# The free states inside a bound atom

An electron in hydrogen's 2P level can emit a photon and take it back. This brief loan shifts the level's energy slightly. While the photon is out, the electron can be in a different state, and the shift adds up the contributions of every state it could visit.

Part of the effect would be there for a free electron too, and is already counted in its measured mass. Once that is removed, a simple rule is left for the photon energies considered here: visited states below 2P push the level down, and states above it push it up.

The sum also needs an upper limit on the photon energy, the cutoff $K$. Each state's push keeps growing as the logarithm of $K$. Yet $K$ is only a dividing line chosen by the person calculating, so the atom cannot depend on it.

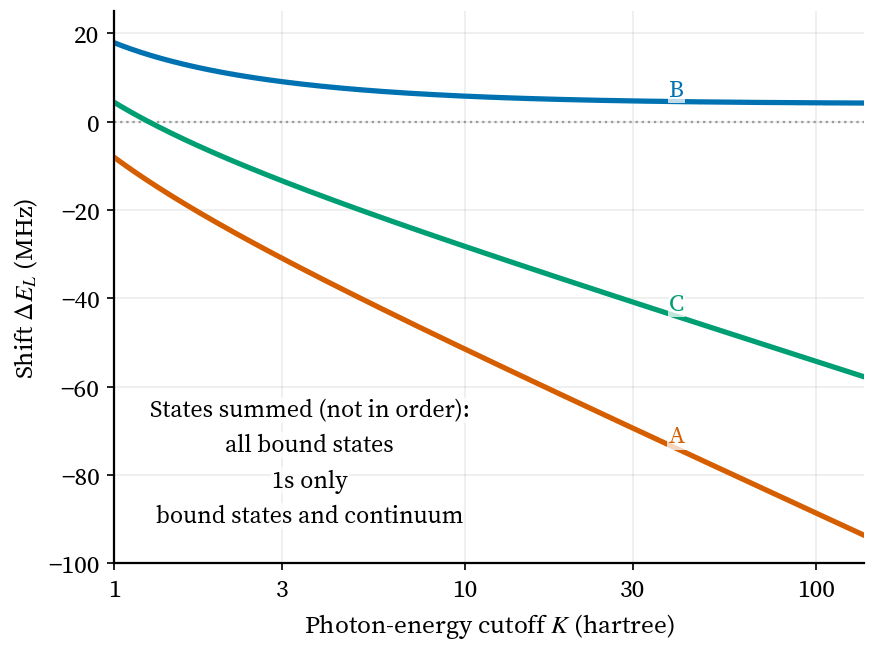

Start with the lowest curve, A. Only one state lies below 2P, the ground state 1s, and here it acts alone. From $K=10$ to $K=100$ hartree the curve falls by about 37 MHz, with no sign of stopping.

Curve C adds all the other bound states. They push upward, but over the same stretch the curve still falls by about 26 MHz. The whole infinite ladder of bound levels has offset only 11 of the 37.

Curve B adds the continuum, the states in which the electron has left the atom. Now the fall almost stops. The cancellation is possible because the 2P electron has zero probability density at the nucleus, and the growth with $K$ is proportional to that density. The little slope that remains is made up by photons above the cutoff.

The pushes balance in their growth, but B does not settle on the dotted line. Its height there carries information. For large $K$, each state contributes a strength times $\ln(K/\text{energy step})$. When the upward and downward strengths cancel, $K$ drops out and this is left:

$$\text{height}\approx 16\ \text{MHz}\times\ln\frac{\text{step down}}{\text{typical step up}}$$

The 16 MHz is the slope of A, $37/\ln 10$. Read the height of B at the right edge, divide by 16 and take the exponential: the step down is about 1.3 times the typical step up.

The step down to 1s is 10.2 eV, so the typical step up is close to 8 eV. Freeing a 2P electron takes only 3.4 eV. The average upward excursion therefore reaches well into the continuum, although the atom never actually ionizes.

This is the shift from low-energy photons, calculated for a fixed, pointlike nucleus. The electron's spin magnetism adds a separate shift, which differs between the two 2P levels.